# Margin comments: background passed by two-photon coincidence

**On "rate $R$".** $R$ counts the primary avalanches that background photons start in all sixteen SPADs together. They are taken as a Poisson stream: dead time, dark counts and afterpulses are set to zero.

**On "window".** The first avalanche opens a window of fixed length $w$. Later ones do not extend it, and a trigger does not shorten it. Each window gives at most one trigger, issued if a second avalanche falls inside it. The next primary after closure opens the next window.

**On the tempting solution. This attempt is wrong.**

> A window triggers if at least one more photon arrives in it:
> $$P_0=1-e^{-Rw}.\qquad(1)$$
> The mean wait for an opening photon is $1/R$, so one cycle lasts $1/R+w$ on average. The trigger rate is
> $$T_0=\frac{P_0}{1/R+w}=\frac{R\,(1-e^{-Rw})}{1+Rw}.\qquad(2)$$
> With an assumed background of 2 × 10⁵ s$^{-1}$ per SPAD and $w=$ 1 ns, the macropixel triggers at 1.02 × 10⁴ s$^{-1}$. **(Wrong answer.)**

**On the symptom.** Dim the light at fixed $w$. By (1), the fraction of windows that trigger tends to zero. But a lone photon can still fire two SPADs, because light emitted by its avalanche can start another in a neighbour. If this happens with probability $p$, the fraction must tend to $p$.

**On the faulty line.** It is (1). It counts photons, whereas the coincidence circuit counts avalanches. The cycle length in (2) is sound.

**On the mended derivation.** Let $p$ be the probability that a primary starts at least one secondary in another SPAD of the macropixel, independently of the photon arrivals. Take secondaries as simultaneous with their primary and as counted in the same window. None then survives to open a window of its own, and the mean cycle stays $1/R+w$.

A window stays silent if two independent conditions hold:

- no further photon arrives, with probability $e^{-Rw}$;
- the opening avalanche has no secondary, with probability $1-p$.

Cross-talk from later photons changes nothing, since their arrival has already caused the trigger. Hence

$$P=1-(1-p)\,e^{-Rw},\qquad T=\frac{R\left[1-(1-p)\,e^{-Rw}\right]}{1+Rw}.\qquad(3)$$

**On "low flux".** Expanding (3) for $Rw\ll1$ gives

$$T=pR+(1-2p)R^2w+O(R^3w^2).$$

For $p=0$ this is the quadratic law $R^2w$. For $p>0$ the leading term is linear in $R$, and shortening $w$ does not remove it.

**On the size of the error.** Dividing (3) by (2) gives

$$\frac{T}{T_0}=1+\frac{p}{e^{Rw}-1}.$$

For the macropixel above, with an assumed $p=$ 0.01:

| Quantity | Value |
|---|---|
| total rate $R$ | 3.20 × 10⁶ s$^{-1}$ |
| wrong trigger rate $T_0$ | 1.02 × 10⁴ s$^{-1}$ |
| mended trigger rate $T$ | 4.20 × 10⁴ s$^{-1}$ |
| ratio $T/T_0$ | 4.12 |

The wrong answer misses 75.7 % of the model's triggers. Triggers caused by cross-talk alone outnumber those with a second photon when $R<\ln(1+p)/w$, here 9.95 × 10⁶ s$^{-1}$. The macropixel lies below this limit.

The mended trigger rate $T$ is compared with the wrong rate $T_0$ as the total rate $R$ varies, with $w=$ 1 ns and $p=$ 0.01 held fixed. Towards low flux the curves separate, because $T$ falls only linearly with $R$ while $T_0$ falls quadratically. At the marked limit $R=\ln(1+p)/w$, $T$ is twice $T_0$; at the macropixel's lower rate the gap is wider.

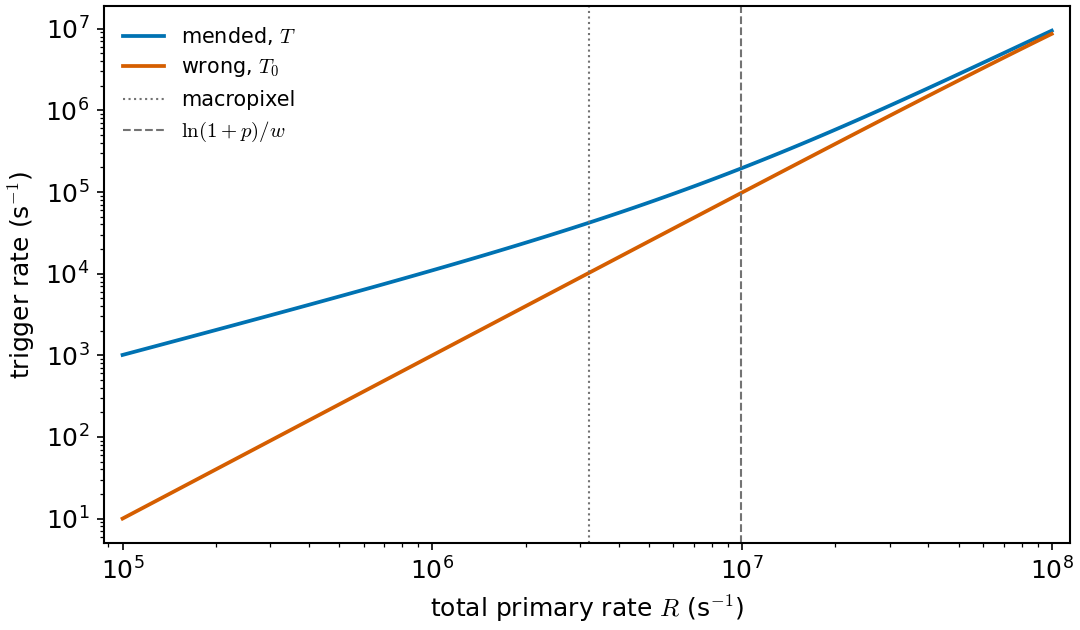

